# How do I get the gas viscosity and the tip position from one gap profile of a closing wafer?

**Question.** A silicon wafer of thickness $t$ = 525 µm closes onto a flat, rigid lower wafer in nitrogen at 101 kPa. The bonding front is straight and moves steadily towards larger $X$ at $V$ = 5 mm/s. The upper wafer is (001) oriented, and the front advances along ⟨100⟩. At one instant I have these gaps $h$ at ruler positions $X$; the readings are made up for this exercise and rounded as data are:

| $X$ (mm) | $h$ (µm) |
|---|---|
| 10 | 2.41 |
| 12 | 3.53 |
| 14 | 4.86 |
| 16 | 6.35 |
| 18 | 7.94 |
| 20 | 9.73 |

The standard errors are 0.02 µm for each gap, 2 µm for $t$ and 0.05 mm/s for $V$, all independent. The ruler positions are taken as free of error. What are the film viscosity $\mu$ and the tip position $X_0$, and how uncertain are they?

---

**Answer.** Raise the gaps to the power 3/5 and fit a straight line. Its zero gives $X_0$, and the fifth power of its slope gives $\mu$.

### The tip profile

Let $x=X-X_0$ be the distance from the tip into the open gap, and $p$ the gas pressure above ambient. The premises are a thin, incompressible, viscous film without slip, small wafer slopes, and no load on the upper wafer except $p$. Wafer inertia and in-plane tension are left out.

Between walls at rest along $x$, the gas velocity at height $z$ is $-p'z(h-z)/(2\mu)$. Integration over the gap gives the flux

$$q=-\frac{h^3p'}{12\mu}.$$

The profile moves steadily and no gas passes into the bonded area, so $q=Vh$. With plate bending this gives

$$p'=-\frac{12\mu V}{h^2},\qquad Dh''''=p,\qquad Dh^{(5)}=-\frac{12\mu V}{h^2}.$$

Insert $h=Ax^n$. Equal powers require $n-5=-2n$, hence $n=5/3$. The fifth derivative brings the factor

$$\frac53\cdot\frac23\cdot\left(-\frac13\right)\left(-\frac43\right)\left(-\frac73\right)=-\frac{280}{243},$$

so $A^3=729\,\mu V/(70D)$ and

$$h=9\left(\frac{\mu V}{70D}\right)^{1/3}x^{5/3},\qquad p=\frac{40\,D\,h}{81\,x^4}\propto x^{-7/3}.$$

I take it as a further premise that all six readings lie where this power law holds.

### The stiffness

A straight front means no strain along the front, and the wafer faces carry no normal stress to leading order in plate theory. Eliminating the thickness strain leaves the modulus $B=C_{11}-C_{12}^2/C_{11}$, and

$$D=\int_{-t/2}^{t/2}Bz^2\,dz=\frac{Bt^3}{12}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $D$ = 1.70 N m. I treat them as free of error here.

### The fit

With $h_0=1$ µm, the profile becomes a line:

$$y=\left(\frac{h}{h_0}\right)^{3/5}=k(X-X_0),\qquad \mu=\frac{70\,D\,h_0^3k^5}{729\,V}.$$

For $N=6$ readings, unweighted least squares gives

$$k=\frac{\sum_i(X_i-\bar X)y_i}{S},\quad S=\sum_i(X_i-\bar X)^2,\quad X_0=\bar X-\frac{\bar y}{k}.$$

The slope is $k$ = 0.2223 mm⁻¹. Therefore

- $\mu$ = 1.77 × 10⁻⁵ Pa s
- $X_0$ = 2.39 mm

The largest difference between a fitted and a read gap is 0.019 µm, less than two standard errors of a reading.

Do the gaps, raised to the power 3/5, fall on a straight line, and where does that line reach zero? The plot shows $y$ for the six readings against ruler position, with $h_0=1$ µm, together with the fitted line. The points follow the line closely, and its extension below the first reading crosses zero at $X_0$ = 2.39 mm.

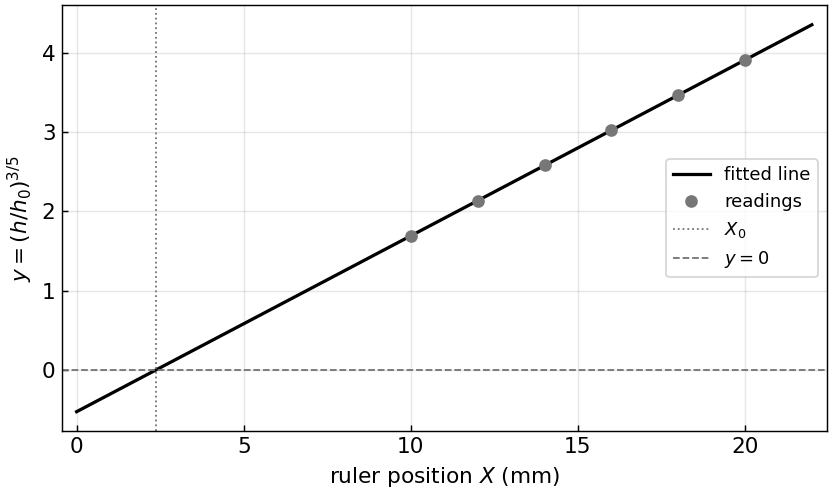

### How the errors carry through

To first order, a gap error $\sigma_h$ becomes an error in $y_i$ of

$$\sigma_i=\frac{3y_i}{5h_i}\sigma_h.$$

Both fit results are differentiable functions of the $y_i$, so

$$\sigma_k^2=\frac{1}{S^2}\sum_i(X_i-\bar X)^2\sigma_i^2,$$

$$\sigma_{X_0}^2=\frac{1}{k^2}\sum_i\sigma_i^2\left[\frac1N-\frac{(\bar X-X_0)(X_i-\bar X)}{S}\right]^2.$$

Since $\mu\propto k^5t^3/V$,

$$\left(\frac{\sigma_\mu}{\mu}\right)^2=25\left(\frac{\sigma_k}{k}\right)^2+9\left(\frac{\sigma_t}{t}\right)^2+\left(\frac{\sigma_V}{V}\right)^2.$$

| Source | Contribution to $\sigma_\mu/\mu$ (%) |
|---|---|
| gaps | 1.8 |
| thickness | 1.1 |
| speed | 1.0 |
| combined | 2.4 |

The gap readings contribute most, because the fifth power multiplies the relative slope error by five. The standard errors are 4.2 × 10⁻⁷ Pa s for $\mu$ and 0.051 mm for $X_0$.

### What the tip position means

At the reading nearest the tip, the inferred overpressure is 600 Pa, or 0.59 % of ambient. For an isothermal ideal gas this is also the relative rise in density. Extrapolated inwards, the formula makes the overpressure equal to ambient at $x$ = 0.85 mm, where the density would double and the incompressible premise fails. So $X_0$ is the extrapolated origin of the five-thirds law, while the readings leave the contact line itself undetermined.